\section*{Worked problem: conduction offset of tensile silicon on relaxed SiGe}

\subsection*{Problem}

A silicon layer is grown coherently on relaxed $\mathrm{Si}_{0.5}\mathrm{Ge}_{0.5}$(001) at 300 K. Find the depth of the electron well in the silicon, and decide whether the band alignment is staggered.

\textbf{Conventions.} The $z$ axis is [001], and tensile strain is positive. All energies are electron energies on one common scale, whose zero is the average valence energy $E_{v,\mathrm{av}}$ of unstrained silicon. This average runs over the three upper valence bands with spin-orbit coupling left out. Primed symbols belong to the SiGe. The bands are flat, the well depth is the difference of the band edges without confinement energy, and the band shifts are linear in strain except where spin-orbit coupling mixes the valence states.

\textbf{Compiled values for silicon.}
\begin{itemize}
\item Band gap $E_g=1.12$ eV (Wing 2021) and spin-orbit splitting $\Delta_0=0.044$ eV (Ioffe Institute NSM archive), both at 300 K.
\item Elastic constants $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018), listed without a temperature and used here as they stand.
\end{itemize}

\textbf{Assumed model parameters.}
\begin{itemize}
\item In-plane strain of the silicon: $e_{xx}=e_{yy}=0.02$.
\item SiGe: average valence energy $E'_{v,\mathrm{av}}=0.35$ eV, gap $E'_g=0.95$ eV, spin-orbit splitting $\Delta'_0=0.17$ eV.
\item Silicon conduction valleys: $\Xi_d=1.2$ eV and $\Xi_u=9.0$ eV, on the common energy scale. The lowest conduction valleys lie along the cubic axes.
\item Silicon valence bands: $a_v=2.5$ eV for the shift $a_v\,\mathrm{Tr}(e)$ of the average, and shear potential $b=-2.2$ eV.
\end{itemize}

\subsection*{Solution}

\textbf{Step 1: strain.} The top surface is free, so the normal stress vanishes:
\begin{equation}
C_{11}e_{zz}+2C_{12}e_{xx}=0
\quad\Rightarrow\quad
e_{zz}=-\frac{2C_{12}}{C_{11}}\,e_{xx}=-0.01544.
\end{equation}
Hence $\mathrm{Tr}(e)=2e_{xx}+e_{zz}=0.02456$ and $e_{zz}-e_{xx}=-0.03544$.

\textbf{Step 2: silicon conduction edge.} A valley along axis $i$ shifts by
\begin{equation}
\delta E_i=\Xi_d\,\mathrm{Tr}(e)+\Xi_u e_{ii}.
\end{equation}
The mean over the three axes is $a_c\,\mathrm{Tr}(e)$, with
\begin{equation}
a_c=\Xi_d+\tfrac13\Xi_u=4.2\ \mathrm{eV}.
\end{equation}
Since $e_{zz}-\tfrac13\mathrm{Tr}(e)=\tfrac23(e_{zz}-e_{xx})$, the valleys along $z$ shift by
\begin{equation}
\delta E_z=a_c\,\mathrm{Tr}(e)+\tfrac23\Xi_u(e_{zz}-e_{xx}).
\end{equation}
The in-plane valleys have $-\tfrac13$ in place of $\tfrac23$. Because $e_{zz}-e_{xx}$ is negative and $\Xi_u$ positive, the $z$ valleys form the conduction edge.

Spin-orbit coupling puts the unstrained valence top at $\Delta_0/3$ above the average, and the gap is counted from that top. Therefore
\begin{equation}
E_c=\frac{\Delta_0}{3}+E_g+a_c\,\mathrm{Tr}(e)+\tfrac23\Xi_u(e_{zz}-e_{xx}),
\end{equation}
\begin{equation}
E_c=\bigl[0.0147+1.12+0.1031+(-0.2126)\bigr]\ \mathrm{eV}=1.0252\ \mathrm{eV}.
\end{equation}

\textbf{Step 3: well depth.} The relaxed SiGe has no strain terms:
\begin{equation}
E'_c=E'_{v,\mathrm{av}}+\frac{\Delta'_0}{3}+E'_g=1.3567\ \mathrm{eV}.
\end{equation}
Subtracting the silicon edge and inserting the strains of step 1 gives
\begin{equation}
\begin{aligned}
W=E'_c-E_c={}&E'_{v,\mathrm{av}}+\frac{\Delta'_0-\Delta_0}{3}+E'_g-E_g\\
&-2a_c e_{xx}\Bigl(1-\frac{C_{12}}{C_{11}}\Bigr)
+\tfrac23\Xi_u e_{xx}\Bigl(1+\frac{2C_{12}}{C_{11}}\Bigr),
\end{aligned}
\end{equation}
\begin{equation}
W=0.3315\ \mathrm{eV}.
\end{equation}
$W$ is positive, so the electron well lies in the silicon.

\textbf{Step 4: silicon valence edge.} Relative to the shifted average, shear moves the $p_z$ orbital by $\delta$ and the $p_x$, $p_y$ orbitals by $-\delta/2$, where
\begin{equation}
\delta=2b(e_{zz}-e_{xx})=0.1559\ \mathrm{eV}.
\end{equation}
Spin-orbit coupling adds $\tfrac23\Delta_0\,\mathbf L\cdot\mathbf S$, with $\mathbf L$ and $\mathbf S$ in units of $\hbar$. The states with $m_J=\pm\tfrac32$ lie at $\Delta_0/3-\delta/2$. For $m_J=\tfrac12$, the basis $|m_L{=}0,\uparrow\rangle$, $|m_L{=}1,\downarrow\rangle$ gives
\begin{equation}
H=\begin{pmatrix}\delta & \sqrt2\,\Delta_0/3\\ \sqrt2\,\Delta_0/3 & -\delta/2-\Delta_0/3\end{pmatrix},
\end{equation}
and $m_J=-\tfrac12$ has the same eigenvalues. The upper one is
\begin{equation}
\lambda=-\frac{\Delta_0}{6}+\frac{\delta}{4}+\frac12\sqrt{\Delta_0^2+\Delta_0\delta+\tfrac94\delta^2}=0.1577\ \mathrm{eV}.
\end{equation}
The $m_J=\pm\tfrac32$ states lie lower, at $-0.0633$ eV, so $\lambda$ sets the edge:
\begin{equation}
E_v=a_v\,\mathrm{Tr}(e)+\lambda=\bigl[0.0614+0.1577\bigr]\ \mathrm{eV}=0.2191\ \mathrm{eV}.
\end{equation}

\textbf{Step 5: alignment.} The SiGe valence edge is
\begin{equation}
E'_v=E'_{v,\mathrm{av}}+\frac{\Delta'_0}{3}=0.4067\ \mathrm{eV},
\end{equation}
which is $0.1876$ eV above that of silicon. The four edges are ordered
\begin{equation}
E_v<E'_v<E_c<E'_c .
\end{equation}
Both SiGe edges are higher than their silicon counterparts, and the two gaps overlap in energy. This is a staggered alignment: the lowest electron edge is in the silicon and the highest hole edge in the SiGe.

The band edges of the relaxed SiGe, on the left, are compared with those of the strained silicon, on the right, for flat bands and an in-plane silicon strain of 0.02. Both edges step down on entering the silicon, the conduction edge by 0.33 eV and the valence edge by 0.19 eV.

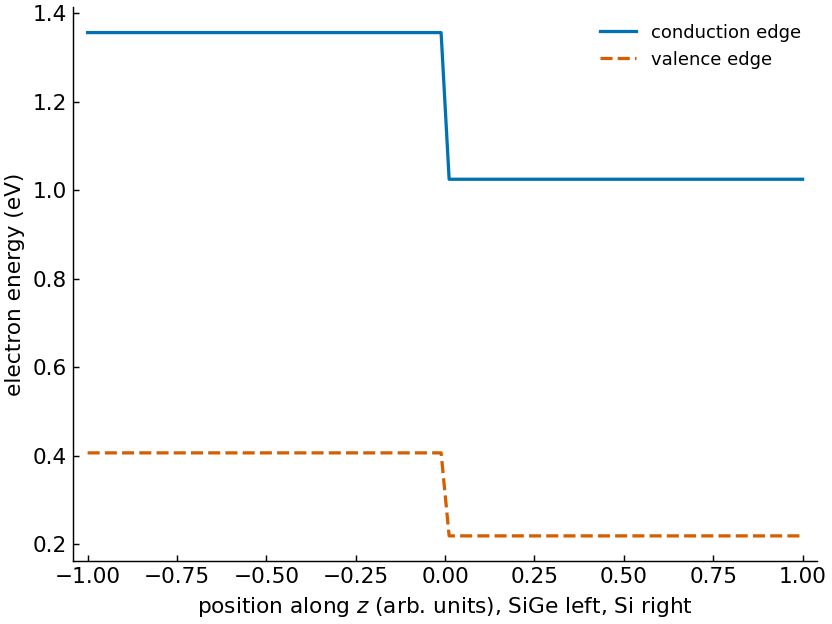

\textbf{Answer.} With the assumed parameters, the electron well in the silicon is 0.33 eV deep and the alignment is staggered.